# Line heater on a film over a thermal barrier: a thin-film formula misapplied

## Model

A film of conductivity $k$ fills $0<z<h$, with $z$ measured downward from its free face, and is unbounded in $x$ and $y$. A strip $|x|<a$ running along $y$ delivers power $P$ per unit length as a uniform flux $p=P/2a$. Elsewhere the top face is adiabatic, $p=0$. The underside loses heat through an areal resistance $R_b$ to an isothermal base.

Let $T(x,z)$ be the steady rise above the base, vanishing as $|x|\to\infty$. Fourier's law with constant, isotropic $k$ gives

$$\partial_x^2T+\partial_z^2T=0,\qquad -k\,\partial_zT\big|_{z=0}=p(x),\qquad -k\,\partial_zT\big|_{z=h}=\frac{T(x,h)}{R_b}.\tag{1}$$

The film stands for a Ga₂O₃ nanomembrane, the strip for the hot zone of its transistor, $R_b$ for the bond, and the base for diamond, taken as isothermal. The assumed parameters are:

- conductivity $k$ = 10 W/(m K);
- thickness $h$ = 400 nm;
- bond resistance $R_b$ = 10⁻⁸ m² K/W;
- strip width $2a$ = 100 nm.

All numerical results belong to this model. Wanted: the peak rise $T_0=T(0,0)$ and the lateral decay length at $P$ = 1 W/mm.

## Wrong attempt

**This attempt is wrong: one of its steps fails for this membrane.**

**Step 1.** Integrate (1) over the thickness. With $\bar T(x)$ the thickness mean,

$$kh\,\bar T''-\frac{T(x,h)}{R_b}=-p(x).$$

**Step 2.** "A nanomembrane is thin", so put $T(x,0)=\bar T(x)=T(x,h)$.

**Step 3.** Shrink the strip to a line, $p=P\delta(x)$. The decaying solution is

$$T=T_{\rm thin}\,e^{-|x|/\lambda},\qquad \lambda=\sqrt{khR_b}.\tag{2}$$

**Step 4.** Each side carries half the power, $khT_{\rm thin}/\lambda=P/2$, so

$$T_{\rm thin}=\frac P2\sqrt{\frac{R_b}{kh}}.\tag{3}$$

**Wrong answer:** a peak rise of 25 K and a decay length of 200 nm.

## Symptom

**The decay length is shorter than the thickness.** The attempt lets $T$ fall by a factor $e$ over 200 nm sideways, yet holds it constant over 400 nm downward. Define the Biot number

$$B=\frac{h}{kR_b}=\left(\frac h\lambda\right)^2,$$

the ratio of the film's areal resistance $h/k$ to that of the bond. Here $B$ = 4.0.

**A perfect bond removes all heating.** As $R_b\to0$, (3) tends to zero, although the heat still has to cross the film.

**The area under the profile is too small.** Integrate (1) over all $x$. The function $\int T\,dx$ is then linear in $z$ and carries the power $P$ through film and bond in series:

$$\int_{-\infty}^{\infty}T(x,0)\,dx=P\left(R_b+\frac hk\right)=PR_b(1+B).\tag{4}$$

The attempt gives $2\lambda T_{\rm thin}=PR_b$. It misses the film's own resistance and falls short of (4) by the factor $1+B$ = 5.0.

## The faulty line

Step 1 follows from (1) without approximation. Step 3 does not cause the shortfall. Keeping the strip width leaves the area at $PR_b$ and multiplies the peak by $(\lambda/a)(1-e^{-a/\lambda})$, which lowers it to 22.1 K.

**The fault is step 2.** Beside the strip, (1) separates into modes $\cos(\mu z/h)\,e^{-\mu|x|/h}$. These have an adiabatic top face, and the condition at the underside requires

$$\mu\tan\mu=B.\tag{5}$$

The smallest root $\mu_0$ lies between $0$ and $\pi/2$. Its mode decays most slowly and sets the decay length

$$\ell=\frac h{\mu_0}.\tag{6}$$

In this mode the underside rise is $\cos\mu_0$ times the top rise. Step 2 sets that ratio to 1, which needs $\mu_0\ll1$. By (5) this means $B\ll1$, that is $h\ll\lambda$, or equivalently $h\ll kR_b$.

"Thin" therefore means thin compared with $kR_b$, here 100 nm. The membrane has $\mu_0$ = 1.26 and $\cos\mu_0$ = 0.30.

## Mended derivation

Keep the $z$ dependence and the strip width. With the convention $\hat T(q,z)=\int T e^{-iqx}dx$, the source becomes $\hat p=P\sin(qa)/(qa)$ and Laplace's equation becomes $\partial_z^2\hat T=q^2\hat T$. The solution meeting both face conditions is even in $q$:

$$\hat T=\hat p\;\frac{kqR_b\cosh q(h-z)+\sinh q(h-z)}{kq\,(\cosh qh+kqR_b\sinh qh)}.$$

Put $z=0$ and $u=qh$, and split off the value at $R_b=0$:

$$\hat T(q,0)=\hat p\,\frac hk\left[\frac{\tanh u}{u}+\frac1{B\cosh^2u+u\sinh u\cosh u}\right].\tag{7}$$

As $q\to0$ this tends to $P(h/k+R_b)$, so (4) is satisfied.

The peak is $T_0=\pi^{-1}\int_0^\infty\hat T(q,0)\,dq$. Let $s=a/h$. For the first term of (7), write $\sin(su)/(su)$ as the mean of $\cos u\xi$ over $0<\xi<s$ and use the cosine transform

$$\int_0^\infty\frac{\tanh u}{u}\cos u\xi\,du=\ln\coth\frac{\pi\xi}{4}.$$

The **mended result**, valid for any $B$ under the premises of (1), is the heater resistance (peak rise per unit line power)

$$\frac{T_0}{P}=\frac{F+J}{\pi k},\tag{8}$$

$$F=\frac1s\int_0^s\ln\coth\frac{\pi\xi}{4}\,d\xi,\qquad J=\int_0^\infty\frac{\sin(su)}{su}\,\frac{du}{B\cosh^2u+u\sinh u\cosh u}.$$

The film term $T_F=PF/\pi k$ is the peak rise with a perfect bond. The bond adds $PJ/\pi k$.

**Bounds.** The integrand of $J$ is $\sin su$ times a positive decreasing function. Each positive half-wave outweighs the following negative one, so $J>0$. Also $|\sin(su)/su|\le1$, and the second denominator exceeds $B+u^2$ for $u>0$, so $J<\pi/(2\sqrt B)$. Since (3) reads $T_{\rm thin}=P/(2k\sqrt B)$,

$$T_F<T_0<T_F+T_{\rm thin}.\tag{9}$$

**Thin limit, $B\to0$ at fixed $s$.** Substitute $u=\sqrt B\,v$. By dominated convergence, $\sqrt B\,J\to\int_0^\infty dv/(1+v^2)=\pi/2$, while $F$ stays fixed. Hence $T_0/T_{\rm thin}\to1$. From (5), $\mu_0/\sqrt B\to1$, so $\ell/\lambda\to1$. Equations (2) and (3) hold in this limit.

**Thick limit, $B\to\infty$ at fixed $s$.** By (9), $T_0/T_F\to1$, and by (5), $\ell\to2h/\pi$. The error factor $T_0/T_{\rm thin}$ grows without bound, as $(2F/\pi)\sqrt B$.

**Strip width.** Since $\coth\eta>1/\eta$ for $\eta>0$, we have $F>1+\ln(4/\pi s)$. The peak diverges as $a\to0$ at any fixed $B$, so the width must be kept in (8).

## Size of the error

The last column repeats the calculation for a model diamond spreading film over the same barrier. It has an assumed $k$ = 1000 W/(m K) and the same $h$, $R_b$, $a$ and $P$.

| Quantity | Ga₂O₃ membrane model | Diamond film model |
|---|---|---|
| $B$ | 4.0 | 0.040 |
| $\lambda$ from (2), nm | 200 | 2000 |
| $\ell$ from (6), nm | 316 | 2013 |
| $T_{\rm thin}$ from (3), K | 25 | 2.50 |
| $T_F$, K | 106 | 1.06 |
| $T_0$ from (8), K | 113 | 3.16 |
| $T_0/T_{\rm thin}$ | 4.52 | 1.26 |

**Peak and range.** For the membrane the attempt is too low by a factor of 4.52 in peak rise and 1.58 in decay length. Its peak lies below even the perfect-bond value $T_F$, which violates (9).

**Power rating.** For a permitted rise of 150 K, (3) allows 6 W/mm, whereas (8) allows 1.33 W/mm. Run at the wrong rating, the model membrane rises by 677 K.

**Value of a better bond.** Equation (3) predicts that halving $R_b$ lowers the peak by 29%. Equation (8) gives 3.0%, and a perfect bond gives 6.3%. The film term dominates the membrane's peak rise.

The plot below shows the peak rise against $R_b$ from (8) and from (3), with the two bounds (9), at fixed $k$ = 10 W/(m K), $h$ = 400 nm, $2a$ = 100 nm and $P$ = 1 W/mm. The two results approach each other only for a poor bond, $B\ll1$; as the bond improves, (3) keeps falling while $T_0$ levels off at $T_F$ = 106 K. The membrane, at $B$ = 4.0, already lies close to this floor.

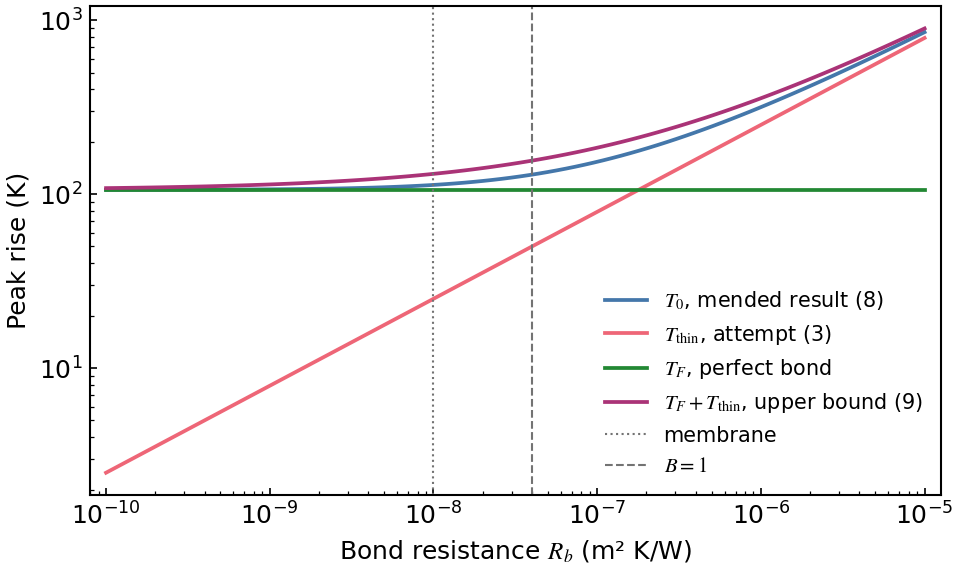

**Diamond film.** Here $h<\lambda$, and $\ell$ exceeds $\lambda$ by 0.67%. The peak exceeds (3) by 26%, within the bound $T_F/T_{\rm thin}$ = 42% that follows from (9).